# Lateral SiGe recess: does the slit mouth hold the plasma's fluorine density?

## The assumption I want to test

The recess law for a buried SiGe layer starts from a fixed fluorine density at the slit mouth, equal to the density in the plasma outside. But the slit draws a net flux through its mouth, so more atoms must cross inward than outward. Equal densities on both sides leave no room for that difference. I drop the equality here, keep every other premise, and work out what changes.

The model is one-dimensional. SiGe is removed from between two parallel oxidized silicon walls a height $h$ apart. The mouth is at $x=0$ and the flat SiGe front at $x=X(t)$. My premises are:

- Fluorine atoms move along the slit with a constant diffusivity $D$, and their density $n(x)$ is uniform across the height.
- Each wall removes atoms at a flux $wn$, with constant $w$. The walls do not move.
- The front consumes a flux $kn(X)$, all of it in etching.
- The density profile is quasi-steady: it adjusts to the current $X$, and the front's own motion is left out of the flux balance.

## Where the mouth density enters

A slice of slit loses atoms to two walls, so

$$D h\,n''=2wn,\qquad L=\sqrt{\frac{Dh}{2w}},\qquad n''=\frac{n}{L^2}.$$

At the front $-Dn'(X)=kn(X)$. With $b=kL/D$, this fixes the profile up to one amplitude $A$:

$$n(x)=A\left[\cosh\frac{X-x}{L}+b\sinh\frac{X-x}{L}\right].$$

The amplitude is the density at the front, $A=n(X)$. The mouth condition has to supply it, and this is the one place where the assumption enters. I write $\xi=X/L$ and

$$C(\xi)=\cosh\xi+b\sinh\xi,\qquad S(\xi)=\sinh\xi+b\cosh\xi .$$

Let $n_p$ be the fluorine density in the plasma. Setting $n(0)=n_p$ gives $n(X)=n_p/C$. If the film has $N$ atoms per volume and each removed atom takes $\nu$ fluorine atoms, then $\nu N\,dX/dt=kn(X)$. With $R_0=kn_p/(\nu N)$,

$$\frac{dX}{dt}=\frac{R_0}{C(X/L)}.$$

Since $C$ integrates to $\sinh\xi+b(\cosh\xi-1)$, I get the reference law

$$\sinh\frac{X}{L}+b\left[\cosh\frac{X}{L}-1\right]=\frac{R_0t}{L}.$$

For $X\gg L$ both hyperbolic functions approach $e^{\xi}/2$, and the depth grows as $X\simeq L\ln\{2R_0t/[(1+b)L]\}$.

## A mouth condition that conserves the crossing flux

I now count atoms crossing the mouth plane. The plasma side is taken as a Maxwellian gas at temperature $T$, undisturbed by the slit, with mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$, where $m$ is the mass of a fluorine atom. It sends a flux $n_p\bar v/4$ inward.

Just inside the mouth I take an angular density linear in the direction cosine $\mu$, with $\mu>0$ pointing into the slit and the same speed distribution in every direction:

$$\frac{n}{4\pi}(1+a\mu).$$

The net flux is

$$J=\frac{n\bar v}{2}\int_{-1}^{1}\mu(1+a\mu)\,d\mu=\frac{n\bar v a}{3},$$

and the inward part alone is

$$J_{\rm in}=\frac{n\bar v}{2}\int_0^1\mu(1+a\mu)\,d\mu=\frac{n\bar v}{4}+\frac J2 .$$

I match $J_{\rm in}$ to the flux the plasma supplies. This matches the total inward flux, not the flux in each direction. The result is

$$J(0)=\frac{\bar v}{2}\,[\,n_p-n(0)\,].$$

The factor is $1/2$, and I can check it on a slit of zero length with vacuum behind it. The inward flux is then $n\bar v/4+J/2=n_p\bar v/4$, and the outward flux is $n\bar v/4-J/2=0$. Adding $J/2=n\bar v/4$ to the first relation gives $J=n_p\bar v/4$, which is the full flux striking an open hole. 

The mouth therefore acts like an extra piece of slit without wall loss. A piece of length

$$\ell_m=\frac{2D}{\bar v}$$

carries $D\,\Delta n/\ell_m=\bar v\,\Delta n/2$ for a density drop $\Delta n$. The dimensionless measure of the neglected effect is

$$\beta=\frac{\ell_m}{L}=\frac{2D}{\bar vL}.$$

## The recess law with the mouth included

From the profile, $n(0)=AC$ and $J(0)=(D/L)AS$. The new mouth condition becomes $n_p=A(C+\beta S)$, so

$$\frac{dX}{dt}=\frac{R_0}{C(\xi)+\beta S(\xi)}.$$

Because $S$ is the derivative of $C$ and $C(0)=1$, the integral is immediate:

$$\sinh\xi+b(\cosh\xi-1)+\beta\,[\,C(\xi)-1\,]=\frac{R_0t}{L}.$$

Setting $\beta=0$ restores the reference law.

**Extra time at fixed depth.** The $\beta$ term is a pure addition to the time:

$$\delta t=\frac{\ell_m}{R_0}\,[\,C(X/L)-1\,].$$

**Lost depth at fixed time.** Let $\xi_0=X_0/L$ solve the reference law. I put $\xi=\xi_0+\delta\xi$ and keep first order in $\beta$. The left side of the reference law has derivative $C$, so $C\,\delta\xi+\beta(C-1)=0$, and

$$\boxed{\;\delta X=-\ell_m\left[1-\frac{1}{C(X_0/L)}\right]\;}$$

The bracket has a direct meaning. Since $1/C$ is the reference front speed divided by $R_0$, the lost depth is $\ell_m$ times the fraction by which the front has already slowed. It starts at zero and grows towards $\ell_m$. At small depth $1-1/C\simeq b\xi_0$, so the relative loss starts at $\beta b=2k/\bar v$.

**The next order.** With $g=1-1/C$, collecting the $\beta^2$ terms gives

$$\delta\xi=-\beta g+\beta^2\,\frac{S}{C}\,g\left(1-\frac g2\right)+\dots$$

The second term has the opposite sign to the first. Their ratio has magnitude $\beta(S/C)(1-g/2)$. For $b<1$ we have $S<C$, so this ratio is below $\beta$.

**Late times.** For $\xi\gg1$ the full law tends to $\tfrac12(1+b)(1+\beta)e^{\xi}=R_0t/L$. The depth lost then settles at $L\ln(1+\beta)$, whose first-order form is $\ell_m$. The logarithmic growth survives with the same length $L$ in front of the logarithm.

## Numbers for the fluorine slit

I take a slit height of 8 nm, atoms of mass 18.998 amu and a gas temperature of 300 K, so $\bar v$ is 578 m/s. The transport and surface parameters are assumed, and the results below belong to this model:

- $D=\delta_D h\bar v$ with an assumed factor $\delta_D$ of 0.7, which gives 0.0324 cm²/s
- an assumed wall-loss velocity $w$ of 1.5 m/s
- an assumed front velocity $k$ of 15 m/s
- an assumed rate $R_0$ of 1 nm/s

These give $L$ = 92.9 nm, $b$ = 0.430, $\ell_m$ = 11.2 nm and $\beta$ = 0.121. The mouth counts as an extra length greater than the slit height, since $\ell_m=2\delta_Dh$ and $2\delta_D>1$.

In the table, "loss" is the depth by which the reference law overshoots. The full loss comes from solving both laws at the same time $t$.

| $t$ (s) | $X_0$ (nm) | first-order loss (nm) | full loss (nm) | first-order loss / $X_0$ (%) |
|---|---|---|---|---|
| 30 | 27.8 | 1.67 | 1.56 | 6.02 |
| 120 | 87.4 | 5.44 | 5.04 | 6.22 |
| 480 | 192 | 9.22 | 8.63 | 4.81 |

At each of these times the full loss is smaller than the first-order one, as the sign of the second-order term requires. The late-time limit of the full loss is 10.6 nm.

The depth lost to the mouth is plotted against time on a logarithmic axis, with $h$ = 8 nm, $w$ = 1.5 m/s, $k$ = 15 m/s and $R_0$ = 1 nm/s held fixed. The first-order loss lies above the full loss, and the two level off at their separate limits, $\ell_m$ and $L\ln(1+\beta)$.

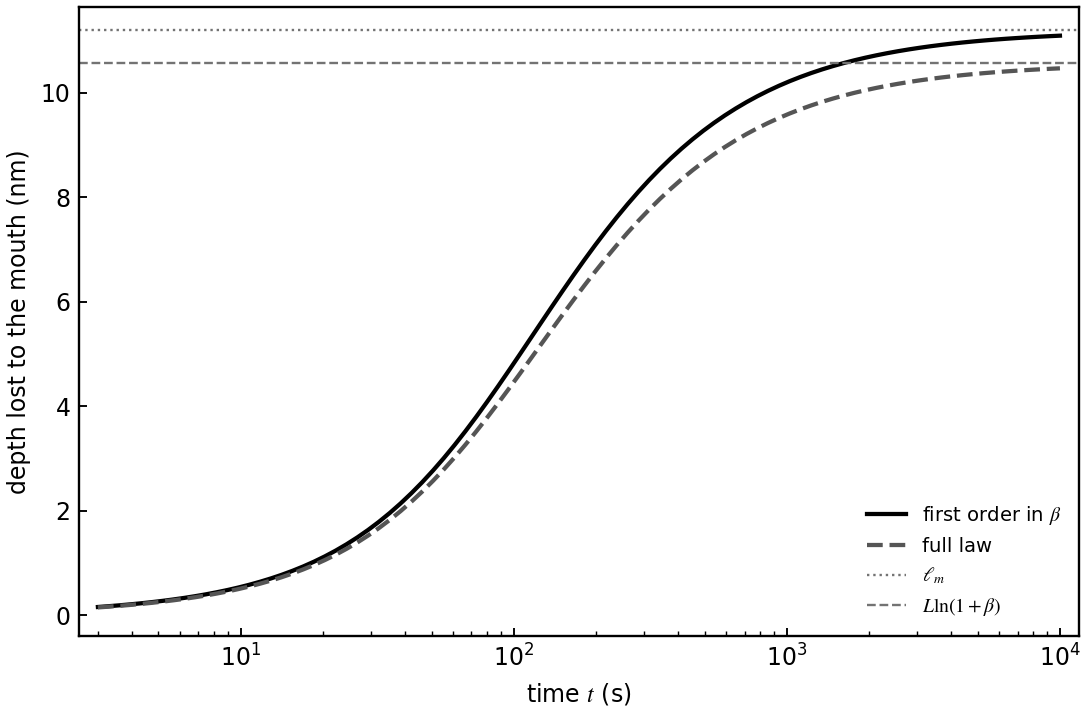

For a target depth of 100 nm, the reference law asks for 146 s. The mouth adds 13.4 s, or 9.17 % of the reference time. The relative error in time exceeds the relative error in depth here, because the front has slowed and each missing nanometre costs more time.

I should also check that the angular density stays positive. From $J=n\bar va/3$ and the profile, $a=\tfrac32\beta S/C$. With $b<1$ this is below $\tfrac32\beta$, which is 0.181. So $1+a\mu$ is positive in all directions.

Does a thinner slit make the mouth matter more? With $D=\delta_Dh\bar v$ and fixed $w$, both $\ell_m$ and $L$ are proportional to $h$, and

$$\beta=\sqrt{\frac{8\delta_Dw}{\bar v}} .$$

The height cancels. Within this model the mouth's relative weight is set by wall loss: fourfold $w$ doubles $\beta$.

## What changes if the rate is calibrated on an open surface

So far $R_0$ was tied to the plasma density. Suppose instead I calibrate the rate on bare SiGe facing the same plasma. Let a fraction $p$ of the atoms striking the film react. The flux towards the front is $n\bar v/4+J/2$ by the same angular count, so $J=p(n\bar v/4+J/2)$ and

$$k=\frac{\bar v}{4}\,\frac{p}{1-p/2}.$$

The corrected law at $X=0$ has the rate

$$R_s=\frac{R_0}{1+\beta b}=\frac{R_0}{1+2k/\bar v}.$$

Inserting $k$ turns this into $R_s=p\,n_p\bar v/(4\nu N)$, which is the rate of the bare surface. The open-surface calibration therefore already contains the mouth's effect at zero depth.

What is left? I divide the full law by $1+\beta b$ and find

$$\sinh\xi+b'(\cosh\xi-1)=\frac{R_st}{L},\qquad b'=\frac{b+\beta}{1+b\beta}.$$

This is the reference law again, with $b$ replaced by $b'$. The form of the depth curve does not reveal the mouth. Expanding in depth shows what a curve can deliver:

$$t=\frac{1}{R_s}\left[X+\frac{b'X^2}{2L}+\frac{X^3}{6L^2}+\dots\right].$$

The three coefficients determine $R_s$, $L$ and $b'$. They do not separate $b$ from $\beta$. The length $L$ comes out unbiased, but reading $b'$ as $kL/D$ gives an apparent front velocity $b'D/L$. In the model slit $b'$ is 0.524, and the apparent velocity is 18.3 m/s against the input of 15 m/s. With $D$ and $\bar v$ known, $\beta$ follows from $L$, and the bias can be removed:

$$b=\frac{b'-\beta}{1-b'\beta}.$$

The remaining depth error at fixed $R_s$ follows from $b'-b\simeq\beta(1-b^2)$. Let $\xi_s$ solve the reference law with $R_s$ in place of $R_0$ and the original $b$. Then, to first order in $\beta$,

$$\delta X_s=-\ell_m(1-b^2)\,\frac{\cosh\xi_s-1}{\cosh\xi_s+b\sinh\xi_s}.$$

This starts quadratically in depth, whereas the loss at fixed plasma density starts linearly. It vanishes at $b=1$, where $b'=1$ as well.

For the model slit $R_s$ is 0.951 nm/s, and the losses are:

| $t$ (s) | $L\xi_s$ (nm) | first-order loss (nm) | full loss (nm) |
|---|---|---|---|
| 30 | 26.5 | 0.321 | 0.299 |
| 120 | 84.4 | 2.13 | 1.95 |
| 480 | 187 | 4.76 | 4.36 |

At all three times the first-order loss is smaller than in the first table.

## What I keep from this

The fixed mouth density enters through the amplitude of the fluorine profile. Dropping it adds the length $\ell_m=2D/\bar v$ to the transport path, and the depth lost to first order is $\ell_m(1-1/C)$. At 120 s this is 5.44 nm out of 87.4 nm in the model slit when $R_0$ is computed from the plasma density, and 2.13 nm when the rate is calibrated on an open surface. When I extract $k$ from a depth curve, I have to convert $b'$ back to $b$ first.